# The high-density limit of PW91 correlation: a wrong attempt and its repair

The attempt worked below is **wrong**: it takes PW91 and PBE correlation as equivalent in all limits.

## Definitions and setting

We use Hartree atomic units (energies in Ha) and a smooth, exponentially decaying, spin-unpolarised density $n$. The correlation energy is $E_c=\int n\,e\,d^3r$, where $e$ is the energy per electron. The local variables are

$$r_s=\Big(\frac{3}{4\pi n}\Big)^{1/3},\quad k_F=(3\pi^2n)^{1/3},\quad k_s^2=\frac{4k_F}{\pi},\quad s=\frac{|\nabla n|}{2k_Fn},\quad t=\frac{|\nabla n|}{2k_sn}.$$

The uniform gas has a correlation energy $\varepsilon(r_s)<0$ per electron, which approaches $\gamma\ln r_s-\omega$ as $r_s\to0$. Here $\gamma=(1-\ln2)/\pi^2$ = 0.0311 and $\omega$ = 0.046644.

Both functionals are built from one expression with a positive constant $G$:

$$F_G=\varepsilon+G\ln\Big[1+\frac{\beta}{G}t^2\frac{1+y}{1+y+y^2}\Big],\qquad y=\frac{\beta}{G}t^2\frac{u}{1-u},\qquad u=e^{\varepsilon/G}.$$

Substituting $\varepsilon=G\ln u$ and $\beta t^2/G=y(1-u)/u$ gives

$$F_G=G\ln\frac{u+y+y^2}{1+y+y^2}.\tag{1}$$

PBE is $e^{\rm PBE}=F_\gamma$. PW91 is $e^{\rm PW91}=\varepsilon+H_0+H_1$, where $\varepsilon+H_0=F_{\gamma'}$ with $\gamma'=\beta^2/(2\alpha)$, and

$$H_1=\nu\Big[C_c(r_s)-C_c(0)-\tfrac37C_x\Big]\,t^2\exp\Big(-\kappa\frac{k_s^2t^2}{k_F^2}\Big).$$

The gradient coefficient $C_c(r_s)$ is smooth and bounded. The defining constants are $\alpha$ = 0.09, $\kappa$ = 100, $C_c(0)$ = 0.004235, $C_x$ = −0.001667 and $\nu=(16/\pi)(3\pi^2)^{1/3}$. We use $\beta=\nu C_c(0)$ = 0.0667 in both functionals.

The high-density limit is $\lambda\to\infty$ in the uniform scaling $n_\lambda(\mathbf r)=\lambda^3n(\lambda\mathbf r)$, which keeps the electron number fixed. At corresponding points,

$$r_s\to r_s/\lambda,\qquad s\to s,\qquad t^2\to\lambda t^2.\tag{2}$$

Our setting is the region near the nucleus of an iron atom ($Z$ = 26), such as an impurity in silicon. As an assumed model we take two hydrogen-like 1s electrons, $n=(2Z^3/\pi)e^{-2Zr}$. Then $s=s_0e^{2Zr/3}$ with $s_0=(6\pi)^{-1/3}$ = 0.376, so $s$ stays below 0.4 within a radius of 0.00361 bohr. For numerical values we also assume $\varepsilon=\gamma\ln r_s-\omega$ and $C_c(r_s)=C_c(0)$. All energies quoted are this model's.

## The wrong attempt

1. At fixed $r_s$, both functionals give $\varepsilon$ at $t=0$ and vanish as $t\to\infty$.
2. Scaling also sends $t\to\infty$, so the two are equivalent in this limit too, and we replace $e^{\rm PW91}$ by $F_\gamma$.
3. For $G=\gamma$, $u$ falls as $1/\lambda$ while $t^2$ grows as $\lambda$. Since $t^2r_s=(\pi/4)(9\pi/4)^{1/3}s^2$, we get $y\to\chi s^2$, with $\chi=(\beta/\gamma)(\pi/4)(9\pi/4)^{1/3}e^{-\omega/\gamma}$ = 0.722.
4. Equation (1) then gives a finite limit for $s>0$:

$$e^{\rm PW91}\to-\gamma\ln\Big[1+\frac{1}{\chi s^2+\chi^2s^4}\Big]\qquad\textbf{(wrong)}.$$

At the nucleus this predicts a plateau at −0.0713 Ha.

## The symptom

Evaluating each functional from its own definition at the nucleus gives:

| $\log_{10}\lambda$ | $e^{\rm PBE}$ (Ha) | $e^{\rm PW91}$ (Ha) |
|---|---|---|
| 0 | −0.0695 | −0.0820 |
| 2 | −0.0713 | −0.112 |
| 4 | −0.0713 | −0.141 |
| 6 | −0.0713 | −0.107 |
| 8 | −0.0713 | 6.18 |

PBE settles on the predicted plateau. PW91 drifts downward, turns round and becomes positive.

## The faulty line

Line 2 confuses two paths to large $t$. At fixed $r_s$, large $t$ means large $s$ and large $y$, which removes both $H_1$ and $F_G$. Under scaling, $s$ stays fixed, so line 1 does not apply. Lines 3 and 4 give the limit of PBE.

## The mended derivation

**The linear term.** The definitions give $k_s^2t^2/k_F^2=s^2$. The exponent of $H_1$ is therefore scale invariant, while its prefactor $t^2$ grows by (2). With $s$ and $t$ taken from the unscaled density,

$$H_1=\lambda\,b\,t^2e^{-\kappa s^2}+O(1),\qquad b=-\tfrac37\nu C_x.$$

Because $C_x$ is negative, $b$ = 0.0113 is positive.

**The logarithm.** The constant $\gamma'$ = 0.0247 is smaller than $\gamma$, so $p=\gamma/\gamma'$ = 1.26 exceeds 1. For $G=\gamma'$ and large $\lambda$ we have $u\propto\lambda^{-p}$ and $y\propto\lambda^{1-p}$. Both vanish, and so does $u/y\propto1/\lambda$. For $s>0$, equation (1) then approaches $\gamma'\ln y$:

$$F_{\gamma'}=-(\gamma-\gamma')\ln\lambda+O(1).$$

Thus $H_0$ cancels part of the uniform-gas logarithm and leaves the coefficient $\gamma-\gamma'$ = 0.00636 Ha. Adding the two pieces,

$$\boxed{e^{\rm PW91}=\lambda\,b\,t^2e^{-\kappa s^2}-(\gamma-\gamma')\ln\lambda+O(1).}$$

The logarithm produces the downward drift in the table, and the linear term produces the upturn.

PBE stays close to its plateau at −0.0713 Ha, while PW91 follows $\varepsilon+H_0$ downward until $H_1$ takes over and lifts it through zero at $\lambda$ = 2.8 × 10⁶. The curves give the energy per electron at the nucleus of the model density ($Z$ = 26, $s=s_0$ = 0.376) against $\lambda$. On the logarithmic axis, the curve without $H_1$ approaches a straight line, falling by $\gamma-\gamma'$ per unit of $\ln\lambda$.

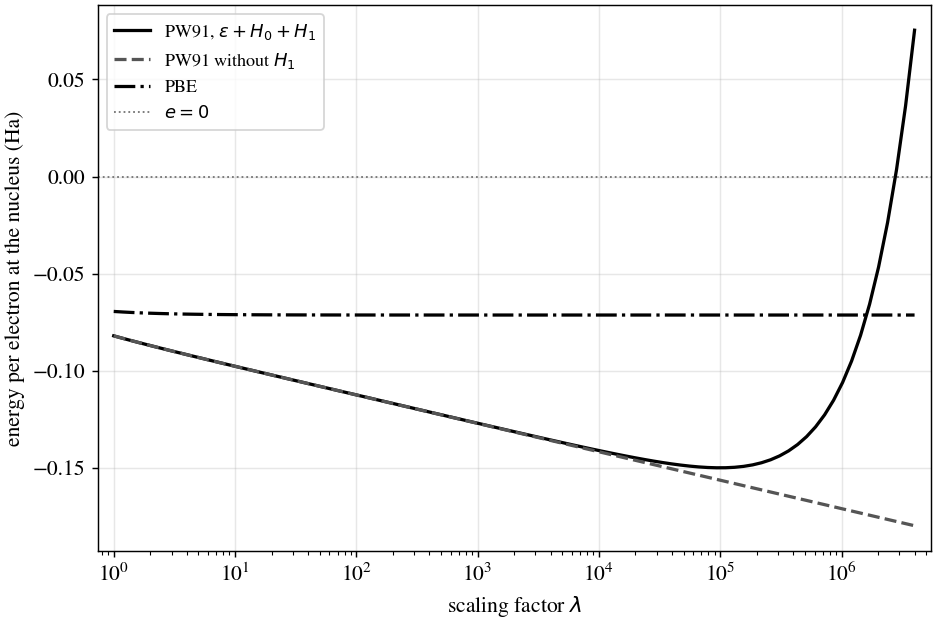

**The total energy.** For $0<u<1$, equation (1) gives $\varepsilon\le F_G\le0$. The integral of $nF_{\gamma'}$ therefore grows in magnitude no faster than that of $n\varepsilon$, which is logarithmic in $\lambda$. Scaling preserves the electron count $n\,d^3r$ of corresponding volume elements, so

$$\lim_{\lambda\to\infty}\frac{E_c^{\rm PW91}[n_\lambda]}{\lambda}=K=b\int n\,t^2e^{-\kappa s^2}d^3r>0.$$

PW91 correlation diverges linearly to $+\infty$, whereas the variational principle requires $E_c\le0$. For the whole model density, $K$ = 9.03 × 10⁻¹¹ Ha.

## Size of the error near the iron nucleus

At $\lambda=1$ the model has $r_s$ = 0.0277 at the nucleus. There the slip omits

$e^{\rm PW91}-e^{\rm PBE}$ = −0.0126 Ha = −0.342 eV per electron,

or 15% of the PW91 value. Of this difference, $H_1$ supplies just 6.38 × 10⁻⁸ Ha, because its damping factor $e^{-\kappa s_0^2}$ is 7.38 × 10⁻⁷.

The region with $s$ below 0.4 holds 0.00191 electrons. Integrated over it, the difference is −0.666 meV, or 16% of the region's PW91 correlation energy.

At the unscaled density the error is therefore dominated by $\gamma'\ne\gamma$, and PW91 lies below PBE. The linear term needs a scaling of $\lambda$ = 2.8 × 10⁶ to bring $e^{\rm PW91}$ at the nucleus up to zero, and as $\lambda\to\infty$ the error grows without bound.